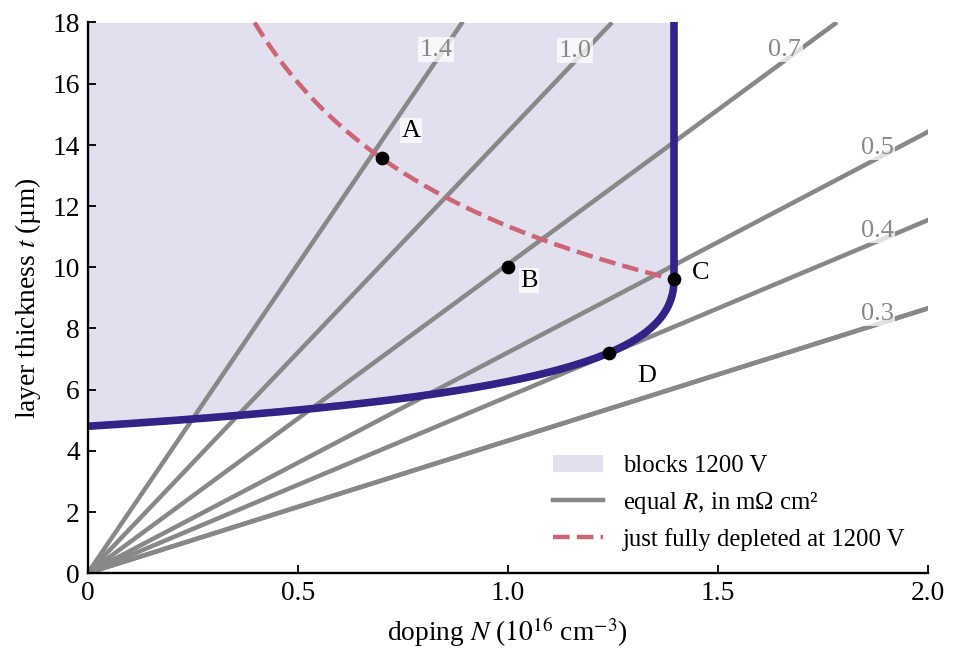

**Figure 1.** Calculated designs for a uniformly doped n-type 4H-SiC drift layer that must block 1200 V. Breakdown is set at a fixed peak field of 2.5 MV/cm, the electron mobility is 900 cm²/Vs, and a heavily doped contact lies behind the layer. $R$ is the on-state resistance times area of the drift layer alone. Below the dashed curve, the layer is fully depleted before 1200 V is reached. A and C lie on that curve; B is typical of 1200 V-class devices, which keep a voltage margin; D is the design of least $R$.

For the lowest resistance, choose D. Since $R\propto t/N$, each grey line joins designs of equal resistance, and a shallower line means a lower $R$. Turn such a line clockwise about the origin: it last touches the shaded region at D, almost on the 0.4 line. C, the best layer that is not fully depleted before 1200 V, lies visibly above that line.

If the doping may come out 10 % too high, neither point is safe. From C, any excess crosses the vertical edge, and no added thickness brings the layer back. A better choice is $N=1.2\times10^{16}$ cm⁻³ with $t=8$ µm. The worst case is then $1.32\times10^{16}$ cm⁻³; follow the 8 µm level to the right, and the boundary comes just after it. The cost follows from the 0.5 line, which stands at about 8.7 µm above the nominal doping:

$$R\approx0.5\times\frac{8}{8.7}\approx0.46\ \text{mΩ cm}^2.$$

This is still slightly below the 0.48 mΩ cm² of C, so the doping tolerance is gained without giving up resistance relative to C. The remaining gap to the boundary is narrow, and the true critical field depends on the field profile. Before fabrication, the choice therefore needs an avalanche calculation and an added voltage margin.